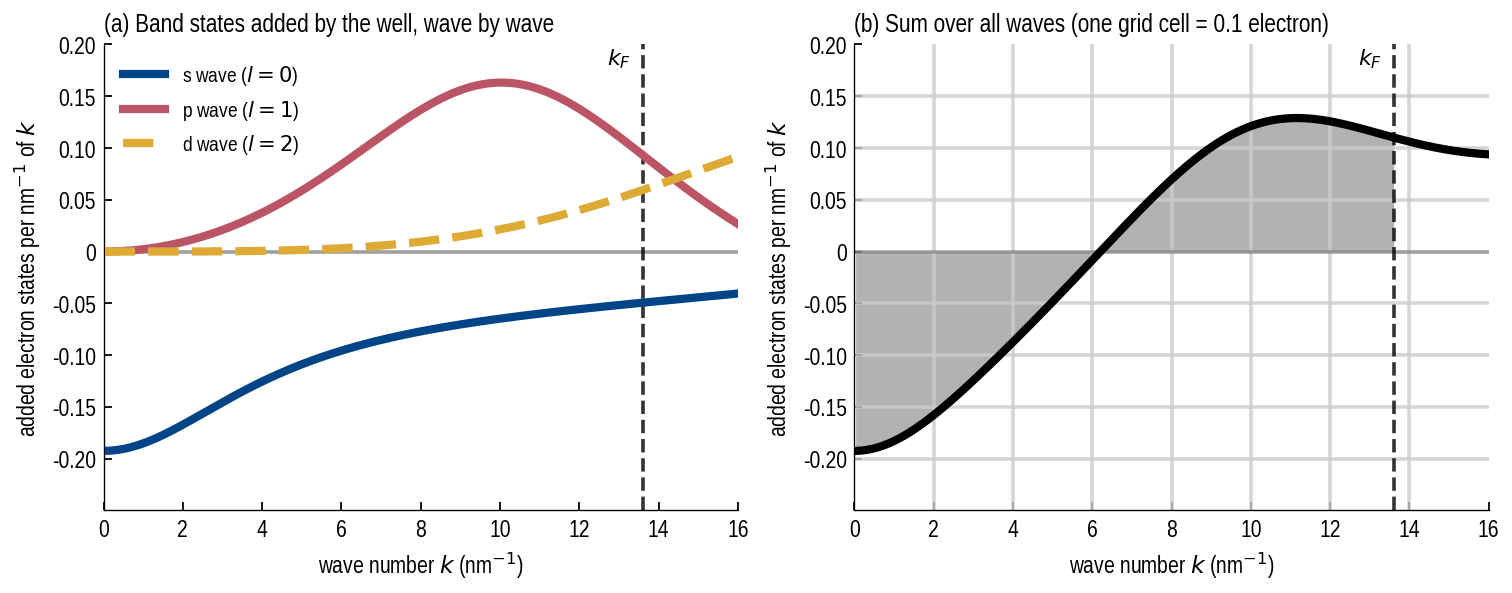

Add aluminium to a copper wire and its resistance rises. Each aluminium atom brings three valence electrons to a site where copper brings one, and the metal must gather two extra electrons around it to screen the added charge. In the 1950s Jacques Friedel turned this requirement into a working tool. The electrons an impurity gathers are tied to the phase shifts of the waves it scatters, and those phase shifts at the Fermi level also set the added resistance. Counting charge therefore limits what the scattering can be.

The figure applies this to a simple model: copper as a free-electron metal, with the aluminium atom as a square well. The well's depth was chosen so that exactly two electrons gather. What remains open is where they sit, and you can find that out by counting squares.

In panel (b), the height of the black curve is the number of electron states that the well adds to the band per unit of $k$. States are filled up to the dashed line at $k_F$, so the shaded area is a number of electrons. One grid cell is worth

$$2\ \mathrm{nm^{-1}}\times 0.05\ \mathrm{nm}=0.1\ \text{electron}.$$

Count the shaded cells below the zero line, joining partial cells into whole ones. Do the same above the line, stopping at $k_F$. Then subtract:

$$N_\text{band}=N_\text{above}-N_\text{below},\qquad N_\text{missing}=2-N_\text{band}.$$

Even if your count is off by a cell or two, $N_\text{missing}$ will lie close to a whole number. Those electrons have no place on the horizontal axis, because every point on it stands for a wave that travels through the metal. They must occupy a level below the bottom of the band, bound to the impurity.

The whole number also tells you what kind of level it is. With both spins, a level of angular momentum $l$ holds $2(2l+1)$ electrons: two for s, six for p, ten for d. Only one of these fits your count. Panel (a) agrees: look for the wave whose curve stays below zero all the way to $k_F$. Its band has given up states to form the bound level.

This level belongs to the square well; it is not a measured property of the alloy. The bookkeeping is useful well beyond this case, though. Anyone who adds up only the band electrons here would conclude that the impurity is hardly screened at all, and would then choose the wrong well depth, the wrong phase shifts and the wrong resistance.